\section*{Coordinate-invariant free energy of activation}

\textbf{Problem.} A dividing surface is given by $\xi(q)=z$. (a) Write the transition-state rate constant as a phase-space average and integrate over the momenta. (b) Express it through the potential of mean force $W$. (c) Determine how $W$ changes under $\xi\to f(\xi)$. (d) Construct a free energy $G$ that does not change. (e) Decide which function selects the variational dividing surface. (f) Evaluate the results for a model of water exchange on Li$^+$, with the coordination number as $\xi$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The system is classical. It has Cartesian coordinates $q=(q_1,\dots,q_N)$, momenta $p_i$ and constant masses $m_i$, and it follows Hamilton's equations with
\begin{equation}
H=\sum_{i=1}^{N}\frac{p_i^2}{2m_i}+V(q).
\end{equation}
\item The ensemble is canonical at temperature $T$, with $\beta=1/k_BT$ and a finite configuration integral $Z=\int dq\,e^{-\beta V}$. Plain brackets $\langle\cdots\rangle$ denote the canonical average.
\item The reaction coordinate $\xi(q)$ is a smooth, dimensionless function of the positions. Its gradient does not vanish on the surfaces $\Sigma_z=\{q:\xi(q)=z\}$ under consideration. Unless stated otherwise, the reactants lie on the side $\xi<z$.
\item The rate constant of transition-state theory, $k_{\rm TST}(z)$, is defined as the equilibrium number of forward crossings of $\Sigma_z$ per unit time, divided by the probability of the reactant side.
\end{enumerate}
The unit step function is $\theta$, and a prime denotes the derivative of a function with respect to its argument.

\subsection*{(a) The flux and the momentum integral}

Along a trajectory the reaction coordinate changes at the rate
\begin{equation}
\dot\xi=\sum_i\frac{\partial\xi}{\partial q_i}\,\frac{p_i}{m_i},
\label{eq:vel}
\end{equation}
and $d\,\theta(\xi-z)/dt=\delta(\xi-z)\,\dot\xi$. The time integral of this expression receives $+1$ from each forward crossing and $-1$ from each backward crossing. An additional factor $\theta(\dot\xi)$ removes the backward crossings. The canonical distribution is stationary under Hamilton's equations, so the mean number $J$ of forward crossings per unit time is an ensemble average, and premise 4 reads
\begin{equation}
k_{\rm TST}(z)=\frac{J(z)}{P_R(z)},\qquad
J(z)=\bigl\langle\delta(\xi-z)\,\dot\xi\,\theta(\dot\xi)\bigr\rangle,\qquad
P_R(z)=\bigl\langle\theta(z-\xi)\bigr\rangle .
\label{eq:def}
\end{equation}

At fixed $q$ the momenta are independent Gaussian variables with zero mean and variances $m_ik_BT$. By Eq.~\eqref{eq:vel}, $\dot\xi$ is a linear combination of them. It is therefore Gaussian with zero mean, and its variance is the sum of the variances of its terms:
\begin{equation}
\sigma^2=k_BT\,|\nabla\xi|_M^2,\qquad
|\nabla\xi|_M^2\equiv\sum_i\frac{1}{m_i}\Bigl(\frac{\partial\xi}{\partial q_i}\Bigr)^2 .
\label{eq:norm}
\end{equation}
The momentum average of $\dot\xi\,\theta(\dot\xi)$ is then a single integral,
\begin{equation}
\int_0^\infty\frac{v\,e^{-v^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}}\,dv
=\frac{\sigma}{\sqrt{2\pi}}
=\sqrt{\frac{k_BT}{2\pi}}\;|\nabla\xi|_M .
\label{eq:half}
\end{equation}
The norm $|\nabla\xi|_M$ depends on $q$ and must stay inside the remaining integral over positions:
\begin{equation}
J(z)=\sqrt{\frac{k_BT}{2\pi}}\;\frac1Z\int dq\,e^{-\beta V}\,\delta(\xi-z)\,|\nabla\xi|_M .
\label{eq:flux}
\end{equation}

\subsection*{(b) The rate constant in terms of the potential of mean force}

The probability density of $\xi$ defines the potential of mean force:
\begin{equation}
\rho(z)=e^{-\beta W(z)}=\frac1Z\int dq\,e^{-\beta V}\,\delta(\xi-z).
\label{eq:pmf}
\end{equation}
The average of a function $O(q)$ under the condition $\xi=z$ is
\begin{equation}
\langle O\rangle_z=\frac{\int dq\,e^{-\beta V}\,\delta(\xi-z)\,O(q)}{\int dq\,e^{-\beta V}\,\delta(\xi-z)},
\label{eq:cond}
\end{equation}
and we abbreviate $g(z)=\langle|\nabla\xi|_M\rangle_z$. Multiplying and dividing Eq.~\eqref{eq:flux} by $\rho(z)$ gives
\begin{equation}
J(z)=\sqrt{\frac{k_BT}{2\pi}}\;g(z)\,e^{-\beta W(z)} .
\label{eq:fluxW}
\end{equation}
For the denominator, insert $\theta(z-\xi)=\int_{-\infty}^{z}du\,\delta(\xi-u)$ into Eq.~\eqref{eq:def}. This yields $P_R=\int_R du\,e^{-\beta W(u)}$, where $R$ is the range of $\xi$ on the reactant side. Hence
\begin{equation}
\boxed{\;k_{\rm TST}(z)=\sqrt{\frac{k_BT}{2\pi}}\;
\frac{\langle|\nabla\xi|_M\rangle_z\;e^{-\beta W(z)}}{\int_R du\,e^{-\beta W(u)}}\;}
\label{eq:rate}
\end{equation}
A constant added to $W$ cancels in this ratio. The dimension of $g$ is $\text{mass}^{-1/2}\,\text{length}^{-1}$, so $\sqrt{k_BT}\,g$ is an inverse time, as a first-order rate constant requires.

\subsection*{(c) Change of the reaction coordinate}

Let $\tilde\xi=f(\xi)$, where $f$ is smooth and $f'$ has no zero. The surface $\tilde\xi=\tilde z$ with $\tilde z=f(z)$ is the same set of configurations as $\Sigma_z$: the transformation relabels the surfaces without moving them. If $f$ is decreasing, the reactants lie at $\tilde\xi>\tilde z$ and forward crossings have negative velocity. The Gaussian in Eq.~\eqref{eq:half} is even, so Eq.~\eqref{eq:rate} holds in this case too, with $R$ taken on the reactant side.

The scaling rule of the delta function and the chain rule give
\begin{equation}
\delta(\tilde\xi-\tilde z)=\frac{\delta(\xi-z)}{|f'(z)|},\qquad
|\nabla\tilde\xi|_M=|f'(\xi)|\,|\nabla\xi|_M .
\end{equation}
The factor $|f'(z)|$ is constant on the surface. It therefore cancels between the numerator and the denominator of Eq.~\eqref{eq:cond}, which leaves the conditional distribution unchanged. It remains in the density, $\tilde\rho(\tilde z)=\rho(z)/|f'(z)|$, and in the averaged gradient. Thus
\begin{equation}
\tilde W(\tilde z)=W(z)+k_BT\ln|f'(z)|,\qquad
\tilde g(\tilde z)=|f'(z)|\,g(z).
\label{eq:trans}
\end{equation}
The reactant population is unchanged, because $\tilde\rho\,|d\tilde z|=\rho\,|dz|$. In the product $g\,e^{-\beta W}$ the two factors $|f'|$ cancel. Both $J$ and $k_{\rm TST}$ are therefore invariant, whereas $W$ is not.

To see how far $W$ can be altered, choose $f(z)=(e^{cz}-1)/c$ with a real constant $c$, the limit $c\to0$ being the identity. Then
\begin{equation}
\tilde W(\tilde z)=W(z)+c\,k_BT\,z,\qquad
\frac{d\tilde W}{d\tilde z}=e^{-cz}\,\bigl[W'(z)+c\,k_BT\bigr].
\end{equation}
The choice $c=-\beta W'(z_0)$ makes any prescribed surface $\Sigma_{z_0}$ a stationary point of $\tilde W$. Likewise, the difference of $\tilde W$ between two given surfaces takes any desired value for a suitable $c$. Neither the position nor the height of a barrier in $W$ is determined by the family of surfaces alone.

\subsection*{(d) The invariant free energy}

Introduce
\begin{equation}
\lambda=\frac{h}{\sqrt{2\pi k_BT}},
\end{equation}
which has the dimension $\text{mass}^{1/2}\,\text{length}$, so that $\lambda g$ is a pure number. Consider the combinations $W-\gamma\,k_BT\ln(\lambda g)$ with a constant $\gamma$. By Eq.~\eqref{eq:trans} such a combination changes by $(1-\gamma)\,k_BT\ln|f'|$. This vanishes for every admissible $f$ if and only if $\gamma=1$. The invariant member of the family is
\begin{equation}
\boxed{\;G(z)=W(z)-k_BT\ln\bigl[\lambda\,\langle|\nabla\xi|_M\rangle_z\bigr],\qquad
\tilde G(\tilde z)=G(z).\;}
\label{eq:G}
\end{equation}
Since $(k_BT/h)\,\lambda=\sqrt{k_BT/2\pi}$, Eqs.~\eqref{eq:fluxW} and \eqref{eq:rate} become
\begin{equation}
J(z)=\frac{k_BT}{h}\,e^{-\beta G(z)},\qquad
k_{\rm TST}(z)=\frac{k_BT}{h}\,e^{-\beta\Delta G^\ddagger(z)},
\label{eq:eyring}
\end{equation}
with the free energy of activation
\begin{equation}
\Delta G^\ddagger(z)=G(z)-G_R(z),\qquad
G_R(z)=-k_BT\ln\int_R du\,e^{-\beta W(u)} .
\label{eq:dG}
\end{equation}
Both terms of $\Delta G^\ddagger$ are invariant. Planck's constant cancels between $\lambda$ and the prefactor $k_BT/h$; it fixes the zero of $G$ and does not enter the classical rate.

The invariance has a geometric form. In the mass-weighted coordinates $x_i=\sqrt{m_i}\,q_i$, the quantity $|\nabla\xi|_M$ is the Euclidean length of the gradient. The surfaces $\Sigma_z$ and $\Sigma_{z+dz}$ are thus separated by the local distance $dz/|\nabla\xi|_M$. With $dS$ the surface element in these coordinates, the volume element is $dS\,dz/|\nabla\xi|_M$ (the coarea formula). Writing $Z_x=\int dx\,e^{-\beta V}$, we obtain from Eqs.~\eqref{eq:pmf}, \eqref{eq:cond} and \eqref{eq:G}
\begin{equation}
e^{-\beta W(z)}=\frac{1}{Z_x}\int_{\Sigma_z}\frac{e^{-\beta V}}{|\nabla\xi|_M}\,dS,\qquad
e^{-\beta G(z)}=\frac{\lambda}{Z_x}\int_{\Sigma_z}e^{-\beta V}\,dS .
\end{equation}
The first integral measures the weight of a thin layer and depends on the spacing of neighbouring surfaces. The second contains no reference to $\xi$ other than the surface itself. Any two reaction coordinates that share one level surface therefore give the same $G$ on it.

\subsection*{(e) The variational surface}

Fix a reactant region $A$ inside $\xi<z_1$ and a product region $B$ inside $\xi>z_2$, with $z_1<z_2$. Let $\nu_{AB}$ be the equilibrium number per unit time of trajectory segments that leave $A$ and reach $B$ before returning to $A$. Define the rate constant $k_{AB}=\nu_{AB}/P_A$, where $P_A$ is a fixed reactant population. Neither quantity depends on $z$.

Trajectories are continuous, so each such segment crosses every surface $\Sigma_z$ with $z_1\le z\le z_2$ at least once in the forward direction. Distinct segments contribute distinct crossings. Recrossings and unsuccessful excursions add to $J$ without adding to $\nu_{AB}$. Therefore $\nu_{AB}\le J(z)$, and
\begin{equation}
k_{AB}\le\frac{k_BT}{h}\,\frac{e^{-\beta G(z)}}{P_A}
\qquad\text{for all } z_1\le z\le z_2 .
\end{equation}
The bound is tightest at the point $z^*$ where $G$ is largest. \emph{The variational surface maximises $G$.} At an interior maximum, Eq.~\eqref{eq:G} gives
\begin{equation}
G'(z^*)=0\quad\Longleftrightarrow\quad
W'(z^*)=k_BT\,\frac{g'(z^*)}{g(z^*)} .
\end{equation}
A stationary point of $W$ is thus a stationary point of $G$ if and only if $g'$ vanishes there. If the surface is placed at the maximum $z_W$ of $W$ in the same interval, the bound is multiplied by
\begin{equation}
\frac{J(z_W)}{J(z^*)}=e^{\beta[G(z^*)-G(z_W)]}\ge1 .
\end{equation}

In $k_{\rm TST}(z)$ the reactant population moves with the surface, so a minimum of $k_{\rm TST}$ is a maximum of $\Delta G^\ddagger=G+k_BT\ln P_R$. With $P_R'=\rho$, the condition is $\beta G'=-\rho/P_R$. Suppose that $G''(z^*)<0$, and expand $G'(z^*+\delta z)$ about $z^*$. To first order in $\rho/P_R$ the minimum is displaced from $z^*$ by
\begin{equation}
\delta z=\frac{\rho(z^*)}{\beta\,|G''(z^*)|\,P_R(z^*)} .
\label{eq:shift}
\end{equation}
Because $G$ and $\Delta G^\ddagger$ are both invariant, each criterion selects a surface that is independent of the labelling.

\subsection*{(f) Illustration: water exchange on Li$^+$}

\textbf{The coordinate.} Treat the ion and the water molecules as point masses, $m_{\rm Li}=7$ amu and $m_{\rm w}=18$ amu. Let $r_j$ be the distance of molecule $j$ from the ion and $\mathbf e_j$ the unit vector pointing from the ion to that molecule. Define the coordination number by
\begin{equation}
n=\sum_j s(r_j),\qquad s(r)=\frac{1}{1+e^{(r-r_0)/a}},
\end{equation}
with cutoff radius $r_0$ and width $a$. Its gradient is $s'(r_j)\,\mathbf e_j$ with respect to the position of molecule $j$, and $-\sum_j s'(r_j)\,\mathbf e_j$ with respect to that of the ion. Equation~\eqref{eq:norm} gives
\begin{equation}
|\nabla n|_M^2=\frac{1}{m_{\rm w}}\sum_j s'(r_j)^2
+\frac{1}{m_{\rm Li}}\Bigl|\sum_j s'(r_j)\,\mathbf e_j\Bigr|^2 .
\label{eq:gradn}
\end{equation}

\textbf{The model.} We assume that exchange begins with the departure of one tagged molecule, at distance $r$, from a shell of four. The other three are counted with the constant weight 1 and all remaining molecules with weight 0, so that $n=3+s(r)$. Equation~\eqref{eq:gradn} reduces to $|\nabla n|_M=|s'(r)|/\sqrt\mu$, with the reduced mass $\mu=m_{\rm Li}m_{\rm w}/(m_{\rm Li}+m_{\rm w})=5.04$ amu.

For the scaled distance $y=(r-r_b)/d$ we assume the potential of mean force
\begin{equation}
W_y(y)=E_b\,(y^2-1)^2+C,\qquad y>-r_b/d .
\end{equation}
It includes the radial volume factor and the effect of the other molecules, and the constant $C$ normalises the density. The assumed parameters are $r_b=3.0$~\AA, $d=1.0$~\AA{} and $E_b=15$ kJ/mol. For the switching function we assume $a=0.2$~\AA{} and compare two assumed cutoffs, $r_0=2.5$~\AA{} and $r_0=3.3$~\AA. The temperature is $T=300$ K, and energies are quoted per mole. All results below belong to this model. The reactant well lies at $y=-1$, and the surface is varied over $-1/2\le y\le1/2$.

\textbf{Distance as coordinate.} Here $g_y=1/(d\sqrt\mu)$ is constant, so $G$ and $W_y$ both have their maximum at $y=0$. Equation~\eqref{eq:rate} gives
\begin{equation}
k_{\rm TST}=\sqrt{\frac{k_BT}{2\pi\mu}}\;\frac{e^{-\beta E_b}}{d\,I},\qquad
I=\int_{-r_b/d}^{0}e^{-\beta E_b(y^2-1)^2}\,dy .
\end{equation}
With $\sqrt{k_BT/2\pi\mu}=281$ m/s, $\beta E_b=6.01$ and $I=0.376$ by quadrature, the rate constant for the departure of the tagged molecule is $k_{\rm TST}=18.2$ ns$^{-1}$. Since $|G''(0)|=4E_b$, Eq.~\eqref{eq:shift} gives $\delta y=e^{-\beta E_b}/(4\beta E_bI)$. The minimum of $k_{\rm TST}$ thus lies 0.027 pm beyond the maximum of $G$.

\textbf{Coordination number as coordinate.} The map $y\to n$ is a decreasing function $f$ of the kind treated in part (c). With $y_0=(r_0-r_b)/d$ and $s'=-s(1-s)/a$, its inverse and its slope are
\begin{equation}
y(n)=y_0+\frac ad\ln\frac{4-n}{n-3},\qquad
|f'|=\frac da\,(n-3)(4-n).
\end{equation}
Equation~\eqref{eq:trans} then yields
\begin{equation}
W_n(n)=W_y\bigl(y(n)\bigr)+k_BT\ln\Bigl[\frac da\,(n-3)(4-n)\Bigr],\qquad
g_n(n)=\frac{(n-3)(4-n)}{a\sqrt\mu},
\label{eq:Wn}
\end{equation}
where $g_n$ agrees with the reduced form of Eq.~\eqref{eq:gradn}. In Eq.~\eqref{eq:G} the factor $(n-3)(4-n)$ cancels, leaving
\begin{equation}
G=W_y\bigl(y(n)\bigr)+k_BT\ln\frac{d\sqrt\mu}{\lambda}.
\end{equation}
On a given surface, $G$ is therefore independent of $r_0$ and $a$.

To locate the stationary points of $W_n$, differentiate it with respect to $y$. The derivative of $\ln[s(1-s)]$ with respect to $r$ is $(2s-1)/a=-a^{-1}\tanh[(r-r_0)/2a]$, so they satisfy
\begin{equation}
4\beta E_b\,y\,(y^2-1)=\frac da\,\tanh\Bigl[\frac{d}{2a}\,(y-y_0)\Bigr].
\label{eq:stat}
\end{equation}
On $-1/2\le y\le1/2$ the left side decreases and the right side increases, so there is at most one root in this interval, and it is a maximum of $W_n$. It lies at $y=0$ if and only if $r_0=r_b$. The root near $y=-1$ is the reactant minimum. Let $\Delta W$ be the difference of $W$ between this maximum and this minimum.

The maximum of $W_n$ moves from one side of $r_b$ to the other when the cutoff changes from 2.5 to 3.3 Å, and $\Delta W$ grows from 16.3 to 27.5 kJ/mol. The figure shows both profiles together with $G$ against the distance $r$, each measured from its own reactant minimum, for $a=0.2$ Å, $E_b=15$ kJ/mol and $T=300$ K. The curve of $G$ is the same in all three coordinates and has its maximum at $r_b$.

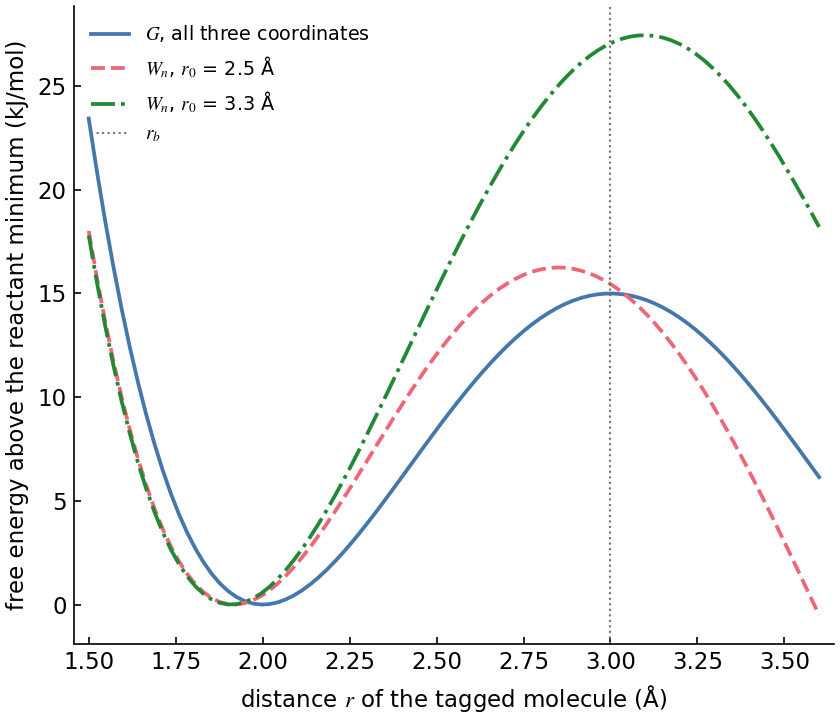

\textbf{Results.} The table follows from Eqs.~\eqref{eq:rate}, \eqref{eq:dG}, \eqref{eq:Wn} and \eqref{eq:stat}. For the entries at $z^*$, the maximum of $G$ and the reactant integral are evaluated separately in each coordinate.

\begin{center}
\begin{tabular}{lccc}
\hline
Coordinate & $y$ & $n$ & $n$ \\
Cutoff $r_0$ (\AA) & -- & 2.5 & 3.3 \\
\hline
Maximum of $W$: $z_W$ & 0 & 3.148 & 3.733 \\
Distance at $z_W$ (\AA) & 3.00 & 2.85 & 3.10 \\
$\Delta W$ (kJ/mol) & 15.0 & 16.3 & 27.5 \\
$k_{\rm TST}(z_W)$ (ns$^{-1}$) & 18.2 & 23.8 & 20.4 \\
\hline
Maximum of $G$: $z^*$ & 0 & 3.076 & 3.818 \\
Distance at $z^*$ (\AA) & 3.00 & 3.00 & 3.00 \\
$W(z^*)-G_R$ (kJ/mol) & 12.56 & 9.95 & 11.83 \\
$-k_BT\ln[\lambda g(z^*)]$ (kJ/mol) & 2.00 & 4.61 & 2.73 \\
$\Delta G^\ddagger(z^*)$ (kJ/mol) & 14.56 & 14.56 & 14.56 \\
$k_{\rm TST}(z^*)$ (ns$^{-1}$) & 18.2 & 18.2 & 18.2 \\
\hline
\end{tabular}
\end{center}

Changing the cutoff leaves the dynamics untouched, yet it raises $\Delta W$ by 11.2 kJ/mol. Inserted in place of $\Delta G^\ddagger$ in Eq.~\eqref{eq:eyring}, the two barriers of $W_n$ would give rate constants that differ by a factor of 89.1. The maximum of $W_n$ lies inside $r_b$ for the smaller cutoff and outside it for the larger one. The full formula \eqref{eq:rate}, evaluated on these two surfaces, exceeds its value at $z^*$ by factors of 1.31 and 1.12, respectively. Maximising $G$ gives, in all three coordinates, the surface $r=r_b$, the free energy of activation $\Delta G^\ddagger=14.56$ kJ/mol and the rate constant $k_{\rm TST}=18.2$ ns$^{-1}$.